\section*{Problem}

A squeegee blade prints solder paste by sliding over a flat stencil at constant speed $U$. The paste ahead of the blade fills the wedge between the stencil and the blade face, whose opening angle is $A$, with $0<A<\pi$.

\begin{enumerate}
\item[(a)] Reduce the creeping flow in the wedge to an ordinary differential equation.
\item[(b)] Find the velocity field.
\item[(c)] Find the excess pressure on the stencil at distance $r$ from the blade tip, and show that it equals the normal push of the paste on the stencil.
\item[(d)] Check the result for a narrow wedge, and state how the pressure depends on $A$.
\item[(e)] Evaluate the result for an upright blade printing a model SnAgCu paste.
\end{enumerate}

\section*{Premises and conventions}

The paste is modelled as an incompressible Newtonian liquid of constant viscosity $\mu$. Inertia and body forces are left out of the momentum balance, and the flow is steady and two-dimensional in the frame of the blade. The paste does not slip on either wall. The tip touches the stencil, so no paste leaks under it, and the stencil is treated as a plane without openings. The wedge extends to large $r$, where the pressure tends to a constant $p_\infty$.

Polar coordinates $(r,\theta)$ have their origin at the tip. The stencil ahead of the blade is $\theta=0$ and the blade face is $\theta=A$. The blade advances into the paste. In its own frame the blade is therefore at rest, and the stencil moves towards the tip with radial velocity $-U$.

\section*{Solution}

\subsection*{(a) Reduction to an ordinary differential equation}

The boundary data contain a speed but no length. We therefore seek a velocity that depends on $\theta$ alone, and write $u_\theta=-f(\theta)$. Incompressibility requires
\begin{equation}
\frac{\partial (r u_r)}{\partial r}+\frac{\partial u_\theta}{\partial\theta}=0 .
\end{equation}
For $u_r$ independent of $r$ this reads $u_r-f'=0$, so that
\begin{equation}
u_r=f'(\theta),\qquad u_\theta=-f(\theta).
\label{eq:vel}
\end{equation}

The radial component of the creeping-flow equation $\nabla p=\mu\nabla^2\mathbf{u}$ is
\begin{equation}
\frac{\partial p}{\partial r}=\mu\left(\nabla^2u_r-\frac{u_r}{r^2}-\frac{2}{r^2}\frac{\partial u_\theta}{\partial\theta}\right).
\end{equation}
Inserting (\ref{eq:vel}) gives $f'''-f'+2f'$ in the bracket, divided by $r^2$:
\begin{equation}
\frac{\partial p}{\partial r}=\frac{\mu}{r^2}\,(f'''+f').
\label{eq:radial}
\end{equation}
The angular component is
\begin{equation}
\frac1r\frac{\partial p}{\partial\theta}=\mu\left(\nabla^2u_\theta-\frac{u_\theta}{r^2}+\frac{2}{r^2}\frac{\partial u_r}{\partial\theta}\right).
\end{equation}
Here the bracket contains $-f''+f+2f''$, divided by $r^2$:
\begin{equation}
\frac1r\frac{\partial p}{\partial\theta}=\frac{\mu}{r^2}\,(f''+f).
\label{eq:angular}
\end{equation}

Integrating (\ref{eq:radial}) over $r$, with the constant pressure $p_\infty$ at large $r$, gives
\begin{equation}
p-p_\infty=-\frac{\mu}{r}\,(f'''+f').
\label{eq:pgeneral}
\end{equation}
Substitution into (\ref{eq:angular}) yields $-(f''''+f'')=f''+f$, or
\begin{equation}
f''''+2f''+f=0 .
\label{eq:ode}
\end{equation}

\subsection*{(b) Velocity field}

The trial function $e^{m\theta}$ turns (\ref{eq:ode}) into $(m^2+1)^2=0$. The roots $m=\pm i$ are double, so the general solution is
\begin{equation}
f=a\sin\theta+b\cos\theta+c\,\theta\sin\theta+d\,\theta\cos\theta .
\label{eq:general}
\end{equation}
The no-slip conditions on the moving stencil and on the resting blade are
\begin{equation}
f(0)=0,\qquad f'(0)=-U,\qquad f(A)=0,\qquad f'(A)=0 .
\label{eq:bc}
\end{equation}
The first condition gives $b=0$. With $s=\sin A$ and $k=\cos A$, the other three become
\begin{equation}
a+d=-U,
\label{eq:one}
\end{equation}
\begin{equation}
as+cAs+dAk=0,
\label{eq:two}
\end{equation}
\begin{equation}
ak+c(s+Ak)+d(k-As)=0 .
\label{eq:three}
\end{equation}

Multiply (\ref{eq:three}) by $s$ and subtract $k$ times (\ref{eq:two}). The terms in $a$ cancel, as do the terms $cAsk$. Since $s^2+k^2=1$, what remains is
\begin{equation}
cs^2+d(sk-A)=0
\quad\Longrightarrow\quad
c=\frac{d\,(A-sk)}{s^2}.
\end{equation}
Put this into (\ref{eq:two}). The terms $\pm dAk$ cancel and leave
\begin{equation}
as+\frac{dA^2}{s}=0
\quad\Longrightarrow\quad
a=-\frac{dA^2}{s^2}.
\end{equation}
Equation (\ref{eq:one}) then reads $d(A^2-s^2)/s^2=U$. Because $A>\sin A>0$ for $0<A<\pi$, the difference $A^2-s^2$ is positive and division by it is allowed. The constants are
\begin{equation}
a=-\frac{UA^2}{A^2-\sin^2A},\qquad
c=\frac{U(A-\sin A\cos A)}{A^2-\sin^2A},\qquad
d=\frac{U\sin^2A}{A^2-\sin^2A}.
\label{eq:constants}
\end{equation}
Together with (\ref{eq:vel}) and (\ref{eq:general}) they fix the velocity at every point of the wedge.

\subsection*{(c) Pressure on the stencil}

Differentiating (\ref{eq:general}) twice gives $f''+f=2c\cos\theta-2d\sin\theta$. One further derivative gives $f'''+f'=-2c\sin\theta-2d\cos\theta$. Equation (\ref{eq:pgeneral}) becomes
\begin{equation}
p-p_\infty=\frac{2\mu}{r}\,(c\sin\theta+d\cos\theta).
\label{eq:ptheta}
\end{equation}
On the stencil $\theta=0$, and only the term in $d$ remains. The excess pressure there is
\begin{equation}
\boxed{\;p_{\rm s}(r)=\frac{2\mu U\sin^2A}{r\,(A^2-\sin^2A)}\;}
\label{eq:result}
\end{equation}

The normal stress on a surface of constant $\theta$ is
\begin{equation}
\sigma_{\theta\theta}=-p+2\mu\left(\frac1r\frac{\partial u_\theta}{\partial\theta}+\frac{u_r}{r}\right)
=-p+\frac{2\mu}{r}\,(-f'+f')=-p .
\end{equation}
The viscous part vanishes. Hence (\ref{eq:result}) is the full normal push on the stencil in excess of $p_\infty$.

On the blade face $\theta=A$, the constants (\ref{eq:constants}) give $c\sin A+d\cos A=UA\sin A/(A^2-\sin^2A)$, because the terms $\sin^2A\cos A$ cancel. The excess pressure on the blade is
\begin{equation}
p_{\rm b}(r)=\frac{2\mu UA\sin A}{r\,(A^2-\sin^2A)}=\frac{A}{\sin A}\,p_{\rm s}(r).
\label{eq:blade}
\end{equation}
Since $A>\sin A$, the blade carries a higher pressure than the stencil at equal distance from the tip.

The push on a strip of stencil between $r_1$ and $r_2$, per unit length of blade, is
\begin{equation}
W=\int_{r_1}^{r_2}p_{\rm s}\,dr=\frac{2\mu U\sin^2A}{A^2-\sin^2A}\,\ln\frac{r_2}{r_1}.
\label{eq:load}
\end{equation}
It grows without bound as $r_1\to0$, so a finite load requires a strip that starts at a positive distance from the tip.

\subsection*{(d) Narrow wedge and dependence on the angle}

For small $A$ the local gap is $h=Ar$. In the lubrication approximation the pressure is uniform across the gap, and the velocity $v(y)$ along the stencil obeys $\mu v''=dp/dr$ with $v(0)=-U$ and $v(h)=0$. Its solution is
\begin{equation}
v=-U\left(1-\frac yh\right)+\frac{1}{2\mu}\frac{dp}{dr}\,(y^2-hy).
\end{equation}
No paste passes the tip, so the flux through the gap is zero:
\begin{equation}
\int_0^h v\,dy=-\frac{Uh}{2}-\frac{h^3}{12\mu}\frac{dp}{dr}=0
\quad\Longrightarrow\quad
\frac{dp}{dr}=-\frac{6\mu U}{A^2r^2}.
\end{equation}
Integration from large $r$ gives an excess pressure $6\mu U/(A^2r)$. In (\ref{eq:result}), the expansion $\sin^2A=A^2-A^4/3+\dots$ makes the numerator tend to $2\mu UA^2$ and the denominator to $rA^4/3$. The quotient is again $6\mu U/(A^2r)$, which confirms both the sign and the factor.

For the dependence on $A$, divide numerator and denominator of (\ref{eq:result}) by $\sin^2A$:
\begin{equation}
p_{\rm s}=\frac{2\mu U}{r}\,\frac{1}{(A/\sin A)^2-1}.
\end{equation}
The derivative of $A/\sin A$ is $(\sin A-A\cos A)/\sin^2A$. Its numerator is zero at $A=0$ and has the derivative $A\sin A>0$, so it is positive for $0<A<\pi$. Thus $A/\sin A$ rises with $A$, and the stencil pressure falls. At equal $\mu$, $U$ and $r$, a blade leaning forward over the paste ($A<\pi/2$) presses the paste harder on the stencil than an upright one.

The stencil pressure falls steadily as the wedge opens, and the lubrication result, which merges with it at small $A$, lies increasingly far above it at larger angles. For an upright blade the lubrication result is already too high by a factor of 1.78. Plotted against $A$ are the full result (\ref{eq:result}) and its narrow-wedge limit, both as $p_{\rm s}r/(\mu U)$, so that the curves hold for any fixed $\mu$, $U$ and $r$.

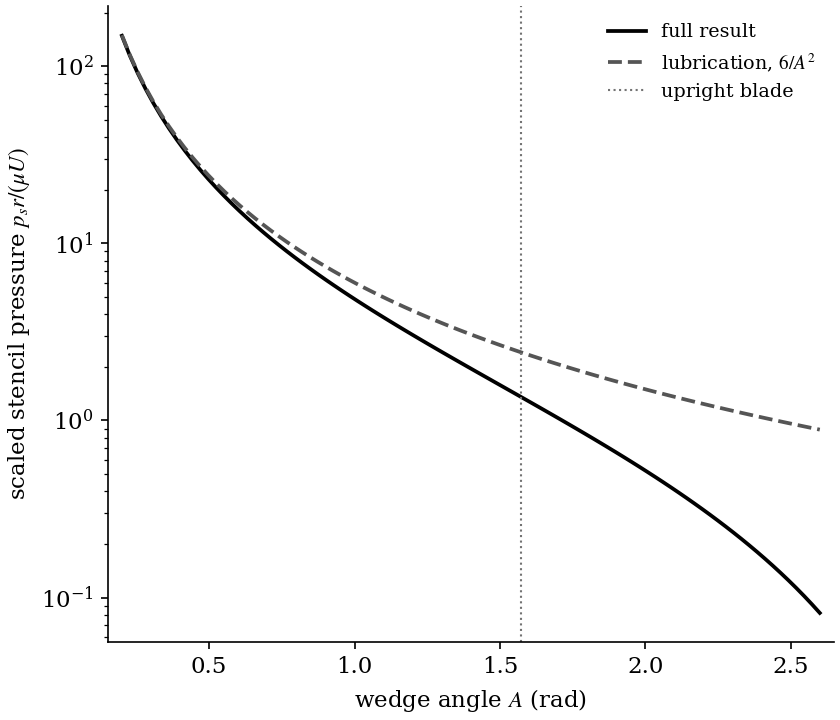

\subsection*{(e) Numerical illustration: upright blade}

For an upright blade $A=\pi/2$ and $\sin A=1$. Equations (\ref{eq:result}) and (\ref{eq:blade}) reduce to
\begin{equation}
p_{\rm s}=\frac{8}{\pi^2-4}\,\frac{\mu U}{r},\qquad
p_{\rm b}=\frac{\pi}{2}\,p_{\rm s}.
\label{eq:upright}
\end{equation}
The numerical factor $8/(\pi^2-4)$ is 1.363.

The model SnAgCu paste has an assumed viscosity of 200 Pa\,s and an assumed density $\rho$ of 4000 kg/m$^3$. The blade moves at 50 mm/s. At a distance of 2 mm from the tip,
\begin{equation}
p_{\rm s}=6.81\ \mathrm{kPa},\qquad
p_{\rm b}=10.7\ \mathrm{kPa}.
\end{equation}
On the strip of stencil from $r_1=$ 1 mm to $r_2=$ 4 mm, equation (\ref{eq:load}) gives a push of 18.9 N per metre of blade length.

The omission of inertia can be tested with the field just found. The angular component of $\rho(\mathbf{u}\cdot\nabla)\mathbf{u}$ is $\rho(ff'-ff')/r=0$, and the radial component is $-\rho f(f+f'')/r$. By (\ref{eq:angular}), the pressure gradient has a magnitude of at least $\mu|f+f''|/r^2$. The ratio of the omitted inertia term to the pressure gradient therefore satisfies
\begin{equation}
\frac{|\rho(\mathbf{u}\cdot\nabla)\mathbf{u}|}{|\nabla p|}\le\frac{\rho r|f|}{\mu}.
\end{equation}
For $A=\pi/2$ the largest value of $|f|/U$ in the wedge is 0.252. At $r=r_2$ the bound is then 0.10\,\%, and it decreases in proportion to $r$ towards the tip.

For this model paste, the upright blade thus produces an excess stencil pressure of 6.81 kPa at 2 mm from its tip.